# Exchange force at the boundary of the allowed set

## 1. State space and functional

**P1 (state space).** $N$ fermions occupy a finite set of fixed orthonormal spin orbitals $i$. The state space $\mathcal H$ is spanned by two or more Slater determinants $|r\rangle$, no two of which differ in just one spin orbital. Determinant $|r\rangle$ has the occupation vector $\mathbf v_r$, with entries 0 or 1: $\hat{\mathbf n}|r\rangle=\mathbf v_r|r\rangle$, where $\hat n_i=a_i^\dagger a_i$.

**P2 (interaction).** The interaction $\hat W$ is a fixed Hermitian operator on $\mathcal H$.

The one-particle density matrix is $\gamma_{ij}=\langle a_j^\dagger a_i\rangle$. For $i\ne j$ the operator $a_j^\dagger a_i$ annihilates a determinant or changes one of its spin orbitals. By P1 the result is orthogonal to $\mathcal H$. Hence $\gamma$ is diagonal for every state in $\mathcal H$, and the occupations $n_i=\gamma_{ii}$ specify it.

For a normalised state $\Psi=\sum_r c_r|r\rangle$,

$$\mathbf n=\sum_r |c_r|^2\,\mathbf v_r,\qquad \sum_r|c_r|^2=1. \tag{1}$$

For a density operator $\Gamma$ on $\mathcal H$, replace $|c_r|^2$ by $\Gamma_{rr}$. Any nonnegative weights of unit sum can occur. The allowed (representable) set is therefore the polytope $\mathcal P$, the convex hull of the $\mathbf v_r$.

Define the interaction functional by constrained search over density operators:

$$W(\mathbf n)=\min_{\Gamma\to\mathbf n}\operatorname{Tr}\Gamma\hat W. \tag{2}$$

The minimum exists because the constraint set is compact and the trace is continuous. Mixing the minimisers for two occupation vectors gives an admissible $\Gamma$ for the mixed vector, so $W$ is convex. Restricting the search to pure states defines $W_{\rm p}(\mathbf n)\ge W(\mathbf n)$.

A one-body operator with diagonal elements $h_i$ has the expectation value $\mathbf h\cdot\mathbf n$, because $\gamma$ is diagonal. By the variational principle the ground-state energy in $\mathcal H$ is the minimum over $\mathcal P$ of

$$E(\mathbf n)=\mathbf h\cdot\mathbf n+W(\mathbf n). \tag{3}$$

## 2. Distance from a facet

A facet is a face of $\mathcal P$ whose dimension is one less than that of $\mathcal P$. It is the set on which an affine constraint

$$D(\mathbf n)=\kappa_0+\boldsymbol\kappa\cdot\mathbf n\ \ge 0$$

holds with equality. Within the affine hull of $\mathcal P$, $D$ is a constant multiple of the Euclidean distance from the hyperplane of the facet. Fix this multiple once and call $D$ the distance.

The operator $\hat D=\kappa_0+\boldsymbol\kappa\cdot\hat{\mathbf n}$ is diagonal in the determinants, with eigenvalues $D_r=D(\mathbf v_r)\ge0$. This sorts the determinants into two classes:

- **Pinned:** $D_r=0$. They span the pinned subspace, with projector $\Pi$.
- **Outside:** $D_r>0$. Let $d$ be the smallest of these values.

By (1),

$$D=\sum_{\rm out}D_r|c_r|^2,\qquad\text{so}\qquad \sum_{\rm out}|c_r|^2\le \frac Dd. \tag{4}$$

A state with $D=0$ thus lies in the pinned subspace. At distance $D$ the outside weights are $O(D)$ and the outside amplitudes are $O(\sqrt D)$.

## 3. The pinned state and the claim

Let $\Phi=\sum_r\phi_r|r\rangle$ be a normalised state in the pinned subspace. Its occupation vector $\mathbf n^*$ lies on the facet. Put $W_0=\langle\Phi|\hat W|\Phi\rangle$.

**P3 (gap).** There is a real vector $\boldsymbol\lambda$ such that $\Phi$ is the nondegenerate lowest eigenvector of $\Pi(\hat W+\boldsymbol\lambda\cdot\hat{\mathbf n})\Pi$ within the pinned subspace. The gap to the next eigenvalue is $\Delta>0$. If the pinned subspace is one-dimensional, take $\boldsymbol\lambda=0$ and read $1/\Delta$ as zero.

**P4 (support).** Let $\mathcal T$ be the set of determinants with $\phi_r\neq0$. The vectors $\mathbf v_r$ with $r\in\mathcal T$ have the same affine hull as the facet.

Approach $\mathbf n^*$ along a straight line,

$$\mathbf n(D)=\mathbf n^*+D\,\mathbf t,\qquad \boldsymbol\kappa\cdot\mathbf t=1, \tag{5}$$

where $\mathbf t$ is parallel to the affine hull of $\mathcal P$. The condition on $\mathbf t$ makes the parameter $D$ equal to the distance. Order symbols in $D$ refer to $D\to0^+$ at fixed $\Phi$, $\mathbf t$ and $\hat W$.

Define the couplings of $\Phi$ to the outside determinants, and their weighted norm:

$$b_r=\langle r|\hat W|\Phi\rangle,\qquad G=2\left(\sum_{\rm out}\frac{|b_r|^2}{D_r}\right)^{1/2}\ge0. \tag{6}$$

**Claim.** Under P1–P4, $W(\mathbf n(D))=W_0-G\sqrt D+O(D)$.

The proof consists of a lower bound for all admissible states and an upper bound from one trial state.

## 4. Lower bound

**Step 1: shift the operator.** Define

$$\hat B=\hat W-W_0+\boldsymbol\lambda\cdot(\hat{\mathbf n}-\mathbf n^*),$$

with operator norm $M$, which is finite by P1. This is the operator of P3 minus its lowest pinned eigenvalue $W_0+\boldsymbol\lambda\cdot\mathbf n^*$. Hence $\Pi\hat B\Phi=0$, and $\langle\eta|\hat B|\eta\rangle\ge\Delta\|\eta\|^2$ for every pinned $\eta$ orthogonal to $\Phi$. For any state with the occupations (5),

$$\langle\hat W\rangle=W_0+\langle\hat B\rangle-D\,\boldsymbol\lambda\cdot\mathbf t. \tag{7}$$

**Step 2: decompose the state.** Write an arbitrary normalised state at distance $D$ as

$$\Psi=\beta\Phi+\eta+\xi,\qquad |\beta|\le1.$$

Here $\eta$ is pinned and orthogonal to $\Phi$, and $\xi=\sum_{\rm out}c_r|r\rangle$. Since $\Pi\hat B\Phi=0$, the $\Phi$–$\Phi$ and $\Phi$–$\eta$ terms vanish:

$$\langle\Psi|\hat B|\Psi\rangle=2\operatorname{Re}\big(\beta^*\langle\Phi|\hat B|\xi\rangle\big)+\langle\eta|\hat B|\eta\rangle+2\operatorname{Re}\langle\eta|\hat B|\xi\rangle+\langle\xi|\hat B|\xi\rangle. \tag{8}$$

**Step 3: bound the first term.** The operator $\hat B-\hat W$ is diagonal in the determinants, and $\Phi$ and $\xi$ share no determinant. So $\langle\Phi|\hat B|\xi\rangle=\sum_{\rm out}b_r^*c_r$. The Cauchy–Schwarz inequality, with (4) and (6), gives

$$\left|\sum_{\rm out}\frac{b_r^*}{\sqrt{D_r}}\,\sqrt{D_r}\,c_r\right|\le\left(\sum_{\rm out}\frac{|b_r|^2}{D_r}\right)^{1/2}\left(\sum_{\rm out}D_r|c_r|^2\right)^{1/2}=\frac G2\sqrt D.$$

The first term of (8) is therefore at least $-G\sqrt D$.

**Step 4: bound the other terms.** Their sum is at least

$$\Delta\|\eta\|^2-2M\|\eta\|\|\xi\|-M\|\xi\|^2=\Delta\left(\|\eta\|-\frac{M\|\xi\|}{\Delta}\right)^2-\left(M+\frac{M^2}{\Delta}\right)\|\xi\|^2.$$

Drop the square and use $\|\xi\|^2\le D/d$ from (4). For a one-dimensional pinned subspace $\eta=0$, and the bound $-M\|\xi\|^2$ holds directly. In both cases

$$\langle\hat B\rangle\ge-G\sqrt D-CD,\qquad C=\frac1d\left(M+\frac{M^2}{\Delta}\right). \tag{9}$$

**Step 5: pass to ensembles.** Let $\Gamma$ mix pure states with weights $\omega_k$ and distances $D^{(k)}$, so that $D=\sum_k\omega_kD^{(k)}$. Concavity of the square root gives $\sum_k\omega_k\sqrt{D^{(k)}}\le\sqrt D$. Averaging (9) shows that it holds for $\Gamma$ too. With (7),

$$W(\mathbf n(D))\ge W_0-G\sqrt D-(C+\boldsymbol\lambda\cdot\mathbf t)\,D. \tag{10}$$

At $D=0$ the state $\Phi$ attains this bound, so $W(\mathbf n^*)=W_0$.

## 5. Upper bound

**Step 6: choose the outside amplitudes.** Put $c_r=\sqrt D\,x_r$. For $G>0$ take the choice that saturates Step 3 with negative sign,

$$x_r=-\frac{2b_r}{G\,D_r}.$$

By (6) it satisfies

$$\sum_{\rm out}D_r|x_r|^2=1,\qquad 2\operatorname{Re}\sum_{\rm out}x_r^*b_r=-G. \tag{11}$$

For $G=0$ all $b_r$ vanish, and any $x_r$ that obey the first relation obey the second as well.

**Step 7: restore the occupations.** The trial state must reproduce the whole vector (5). Define

$$s=\sum_{\rm out}|x_r|^2,\qquad \mathbf z=\mathbf t-\sum_{\rm out}|x_r|^2(\mathbf v_r-\mathbf n^*).$$

Since $\boldsymbol\kappa\cdot(\mathbf v_r-\mathbf n^*)=D_r$, equations (5) and (11) give $\boldsymbol\kappa\cdot\mathbf z=1-1=0$. So $\mathbf z$ is parallel to the facet. By P4 there are real numbers $\zeta_r$, independent of $D$, with

$$\mathbf z=\sum_{\mathcal T}\zeta_r\mathbf v_r,\qquad \sum_{\mathcal T}\zeta_r=0.$$

Give the determinants in $\mathcal T$ the weights

$$p_r=(1-sD)\,|\phi_r|^2+D\,\zeta_r,$$

and give the other pinned determinants weight zero. The $p_r$ are positive for small $D$, because $\phi_r\ne0$ on $\mathcal T$. The total weight is $(1-sD)+sD=1$. The occupations are

$$(1-sD)\,\mathbf n^*+D\,\mathbf z+D\sum_{\rm out}|x_r|^2\mathbf v_r=\mathbf n^*+D\,\mathbf t.$$

The line (5) therefore lies in $\mathcal P$ for small $D$.

**Step 8: evaluate the energy.** Give each amplitude $\sqrt{p_r}$ the phase of $\phi_r$. The square root is smooth at $|\phi_r|^2>0$, so $\sqrt{p_r}=|\phi_r|+O(D)$. The normalised trial state is

$$\Psi_D=\Phi+\sqrt D\sum_{\rm out}x_r|r\rangle+O(D).$$

Insert it in $\hat W$ and use (11):

$$\langle\Psi_D|\hat W|\Psi_D\rangle=W_0+2\sqrt D\operatorname{Re}\sum_{\rm out}x_r^*b_r+O(D)=W_0-G\sqrt D+O(D). \tag{12}$$

**Step 9: combine.** We have $W\le W_{\rm p}\le\langle\Psi_D|\hat W|\Psi_D\rangle$, and the bounds (10) and (12) differ by $O(D)$. Hence

$$\boxed{\,W(\mathbf n(D))=W_0-G\sqrt D+O(D)\,} \tag{13}$$

and the same expansion holds for $W_{\rm p}$.

Three consequences follow from (6):

- $G$ does not depend on the direction of approach $\mathbf t$.
- $G>0$ is equivalent to $b_r\neq0$ for at least one outside determinant.
- Multiplying the distance by a positive constant divides $G$ by the square root of that constant, so $G\sqrt D$ does not depend on the scale chosen in Section 2.

## 6. The gradient

The derivative follows from (13) together with the convexity of $W$. Put $w(D)=W(\mathbf n(D))$. This function is convex, so it has one-sided derivatives at small $D>0$. Let $w'$ denote either of them. For $0<\epsilon<1/2$, convexity places it between two difference quotients:

$$\frac{w(D)-w((1-\epsilon)D)}{\epsilon D}\le w'(D)\le\frac{w((1+\epsilon)D)-w(D)}{\epsilon D}.$$

Insert (13) and $\sqrt{1\pm\epsilon}=1\pm\epsilon/2+O(\epsilon^2)$. Each quotient equals

$$-\frac{G}{2\sqrt D}+O\!\left(\frac{\epsilon}{\sqrt D}\right)+O\!\left(\frac1\epsilon\right).$$

The choice $\epsilon=D^{1/4}$ makes both remainders $O(D^{-1/4})$. Define the **exchange force** as $F=-w'$, counted positive towards the interior of $\mathcal P$. Then

$$\boxed{\,F(D)=\frac{G}{2\sqrt D}+O(D^{-1/4})\,} \tag{14}$$

For $G>0$ the force points inward and diverges as $D^{-1/2}$.

Now let $\boldsymbol\tau$ be parallel to the facet. The directions $\mathbf t\pm\boldsymbol\tau$ satisfy (5) and have the same $G$. By (13),

$$W(\mathbf n(D)\pm D\boldsymbol\tau)-W(\mathbf n(D))=O(D).$$

The derivative along $\boldsymbol\tau$ lies between two difference quotients of step $D$, so it stays bounded. The divergent part of the gradient is thus normal to the facet. Where $W$ is differentiable,

$$\nabla W=-\frac{G}{2\sqrt D}\,\boldsymbol\kappa+O(D^{-1/4}),$$

with both sides acting on directions within the affine hull of $\mathcal P$.

## 7. Repulsion from the boundary

**Coupled case, $G>0$.** The one-body term in (3) is linear in $D$ along the line (5). For any finite $\mathbf h$,

$$E(\mathbf n(D))-E(\mathbf n^*)=-G\sqrt D+O(D),$$

which is negative for small $D>0$. So no finite one-body potential makes $\mathbf n^*$ the occupation vector of a ground state.

**Uncoupled case, $G=0$.** Consider

$$\hat H_\mu=\hat B+\mu\hat D,$$

which is $\hat W$ plus a one-body operator and a constant. The term $\mu\hat D$ with $\mu>0$ pushes $\mathbf n$ towards the facet. By (9), $\langle\hat H_\mu\rangle\ge(\mu-C)D$, while $\Phi$ gives zero. For $\mu>C$ the pinned state $\Phi$ is therefore a ground state.

**Equilibrium distance for $G>0$.** Let $e_\mu$ be the ground-state energy of $\hat H_\mu$, and $D_\mu$ the distance of a ground state. By (7) and (12) there is a constant $C'\ge0$ such that, for small $D$,

$$\langle\Psi_D|\hat H_\mu|\Psi_D\rangle\le(\mu+C')D-G\sqrt D.$$

For large $\mu$ we may choose $\sqrt D=G/[2(\mu+C')]$, which minimises the right side. Complete the square in the lower bound from (9) and combine the two:

$$(\mu-C)\left[\sqrt{D_\mu}-\frac{G}{2(\mu-C)}\right]^2-\frac{G^2}{4(\mu-C)}\le e_\mu\le-\frac{G^2}{4(\mu+C')}.$$

The two fractions containing $G^2$ differ by $O(\mu^{-2})$, so the squared bracket is $O(\mu^{-3})$. As $\mu\to\infty$,

$$e_\mu=-\frac{G^2}{4\mu}+O(\mu^{-2}),\qquad \sqrt{D_\mu}=\frac{G}{2\mu}+O(\mu^{-3/2}). \tag{15}$$

To leading order this is the balance $G/(2\sqrt D)=\mu$ between the exchange force and the applied push.

## 8. Minimal-basis H₂

Use atomic units: lengths in bohr, energies in hartree. Two protons are fixed a distance $R$ apart, and their constant mutual repulsion is left out. Each carries one real normalised s function, $\chi_1$ or $\chi_2$, of the same shape, with overlap $S$. The orthonormal orbitals of even and odd parity are

$$g=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad u=\frac{\chi_1-\chi_2}{\sqrt{2(1-S)}}.$$

Take the two-electron sector with even parity and zero spin projection. It is spanned by $|g{\uparrow}\,g{\downarrow}\rangle$ and $|u{\uparrow}\,u{\downarrow}\rangle$. These differ in two spin orbitals, so P1 holds.

Choose $D=n_{u\uparrow}$. Then $n_{u\downarrow}=D$ and $n_{g\uparrow}=n_{g\downarrow}=1-D$, and $\mathcal P$ is the segment $0\le D\le1$. The facet $D=0$ is a point, with $\Phi=|g{\uparrow}\,g{\downarrow}\rangle$. The pinned subspace is one-dimensional, so P3 and P4 hold. The single outside determinant has $D_r=1$.

For real densities write

$$(\rho|\rho')=\iint\frac{\rho(\mathbf r)\rho'(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The two determinants have the same singlet spin factor, with spatial parts $g(\mathbf r)g(\mathbf r')$ and $u(\mathbf r)u(\mathbf r')$. The Coulomb interaction is therefore

$$\hat W=\begin{pmatrix}J_g&X\\X&J_u\end{pmatrix},\qquad J_g=(g^2|g^2),\quad J_u=(u^2|u^2),\quad X=(gu|gu).$$

The exchange integral $X$ is positive, because the Coulomb kernel has the positive Fourier transform $4\pi/k^2$ and $gu$ is not identically zero. Equation (6) gives

$$W_0=J_g,\qquad G=2X. \tag{16}$$

**Direct search.** A density operator at distance $D$ has diagonal elements $1-D$ and $D$. Positivity limits the modulus of its off-diagonal element to $\sqrt{D(1-D)}$. The minimum in (2) is reached when that element equals $-\sqrt{D(1-D)}$, which describes a pure state. So

$$W=W_{\rm p}=J_g+(J_u-J_g)D-2X\sqrt{D(1-D)}. \tag{17}$$

Expansion at small $D$ reproduces (13) with (16):

$$W=J_g-2X\sqrt D+(J_u-J_g)D+XD^{3/2}+O(D^{5/2}). \tag{18}$$

Differentiating (17) gives the force,

$$F=\frac{X(1-2D)}{\sqrt{D(1-D)}}-(J_u-J_g). \tag{19}$$

**Ground state.** Let $h_g$ and $h_u$ be the orbital expectation values of kinetic energy plus nuclear attraction. Define

$$E_g=2h_g+J_g,\qquad \mu=2(h_u-h_g),\qquad \Omega=\mu+J_u-J_g.$$

The Hamiltonian is $E_g+\hat H_\mu$, and (3) becomes

$$E=E_g+\Omega D-2X\sqrt{D(1-D)}.$$

Substitute $1-2D=\cos\theta$ with $0\le\theta\le\pi$. Then $E-E_g=\Omega/2-(\Omega/2)\cos\theta-X\sin\theta$, which is smallest at $\cos\theta=\Omega/\sqrt{\Omega^2+4X^2}$. Hence

$$D_\mu=\frac12\left(1-\frac{\Omega}{\sqrt{\Omega^2+4X^2}}\right),\qquad e_\mu=\frac{\Omega-\sqrt{\Omega^2+4X^2}}{2}. \tag{20}$$

For $\Omega>G/2$, keeping the terms of (18) through order $D$ gives instead $E-E_g=\Omega D-G\sqrt D$. Its minimum is

$$\tilde D=\frac{G^2}{4\Omega^2},\qquad \tilde e=-\frac{G^2}{4\Omega}. \tag{21}$$

Since $\Omega-\mu$ is fixed by the interaction, (21) agrees with (15) as $\mu\to\infty$.

## 9. Numerical illustration

Take one Gaussian on each proton,

$$\chi_j=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_j|^2},$$

with an assumed exponent $\alpha$ = 0.4 bohr⁻², at the chosen distance $R$ = 1.4 bohr. All numbers below belong to this model.

**Densities.** The overlap is $S=e^{-\alpha R^2/2}$. Let $\rho_1$, $\rho_2$ and $\rho_0$ be Gaussian densities of unit charge and exponent $2\alpha$, centred on the two protons and on the midpoint. Then $\chi_j^2=\rho_j$ and $\chi_1\chi_2=S\rho_0$. With upper signs for $g$ and lower signs for $u$,

$$g^2,\ u^2=\frac{\rho_1+\rho_2\pm2S\rho_0}{2(1\pm S)},\qquad gu=\frac{\rho_1-\rho_2}{2\sqrt{1-S^2}}.$$

**Two-electron integrals.** Each density has a Fourier transform of modulus $e^{-k^2/8\alpha}$. Two of them with centres a distance $x$ apart have the Coulomb energy

$$V(x)=\frac2\pi\int_0^\infty e^{-k^2/4\alpha}\,\frac{\sin kx}{kx}\,dk=\frac{\operatorname{erf}(\sqrt\alpha\,x)}{x},\qquad V(0)=2\sqrt{\alpha/\pi}.$$

Expanding the products of densities gives

$$X=\frac{V(0)-V(R)}{2(1-S^2)},\qquad J_{g,u}=\frac{(1+2S^2)V(0)+V(R)\pm4S\,V(R/2)}{2(1\pm S)^2}.$$

**One-electron integrals.** Replacing one density by a unit point charge changes $V$ to $U(x)=\operatorname{erf}(\sqrt{2\alpha}\,x)/x$, with $U(0)=2\sqrt{2\alpha/\pi}$. The kinetic integral is $\frac12\int\nabla\chi_1\cdot\nabla\chi_2\,d^3r=\frac\alpha2(3-\alpha R^2)S$, which becomes $3\alpha/2$ for coincident centres. Thus

$$h_{11}=\frac{3\alpha}{2}-U(0)-U(R),\qquad h_{12}=S\left[\frac\alpha2(3-\alpha R^2)-2U(R/2)\right],\qquad h_{g,u}=\frac{h_{11}\pm h_{12}}{1\pm S}.$$

**Values.** The overlap is $S$ = 0.6757. In hartree, $h_g$ = -1.1781, $h_u$ = -0.5041, $J_g$ = 0.6658, $J_u$ = 0.5673 and $X$ = 0.1378. By (16), $G$ = 0.2755 hartree.

The table compares (17) and (19) with the leading terms of (13) and (14). All columns after the first are in hartree.

| $D$ | $W-W_0$ | $-G\sqrt D$ | $(W-W_0+G\sqrt D)/D$ | $F$ | $G/(2\sqrt D)$ |
|---|---|---|---|---|---|
| 0.01 | −0.02840 | −0.02755 | -0.0847 | 1.455 | 1.378 |
| 0.0001 | −0.002765 | −0.002755 | -0.0971 | 13.87 | 13.78 |
| 0.000001 | −2.756 × 10⁻⁴ | −2.755 × 10⁻⁴ | -0.0983 | 137.9 | 137.8 |

By (18) the fourth column tends to $J_u-J_g$ = -0.0985 hartree, while the force grows as $D^{-1/2}$.

The one-body term pushes towards the facet with $\mu$ = 1.3481 hartree, and $\Omega$ = 1.2496 hartree. The truncated result (21) is $\tilde D$ = 0.0122 and $\tilde e$ = −0.0152 hartree. By (20), the exchange force balances the push at $D_\mu$ = 0.0117, where the energy lies 0.0150 hartree below that of the pinned determinant.

The distance $D$ is varied in the figure, which compares the exchange force (19) with its leading term $G/(2\sqrt D)$ on logarithmic axes, at fixed $\alpha$ = 0.4 bohr⁻² and $R$ = 1.4 bohr. Towards the facet the two curves merge into a straight line of slope $-1/2$, so the force eventually exceeds any finite push. It crosses the horizontal line $\mu$ = 1.3481 hartree at the equilibrium distance $D_\mu$ = 0.0117, where the leading term is already close to the full force.

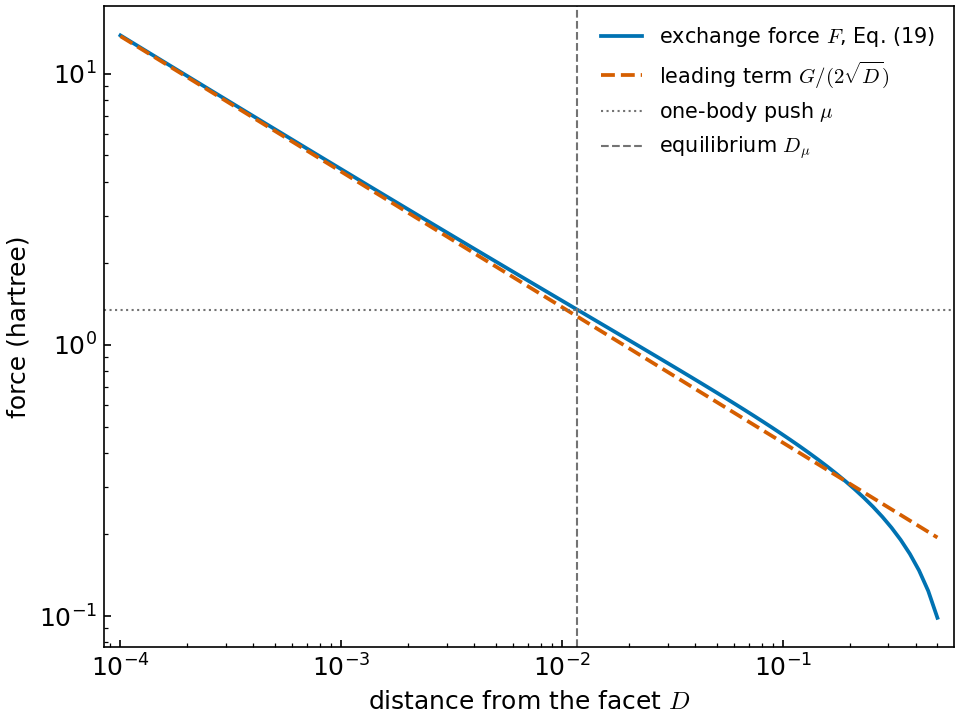

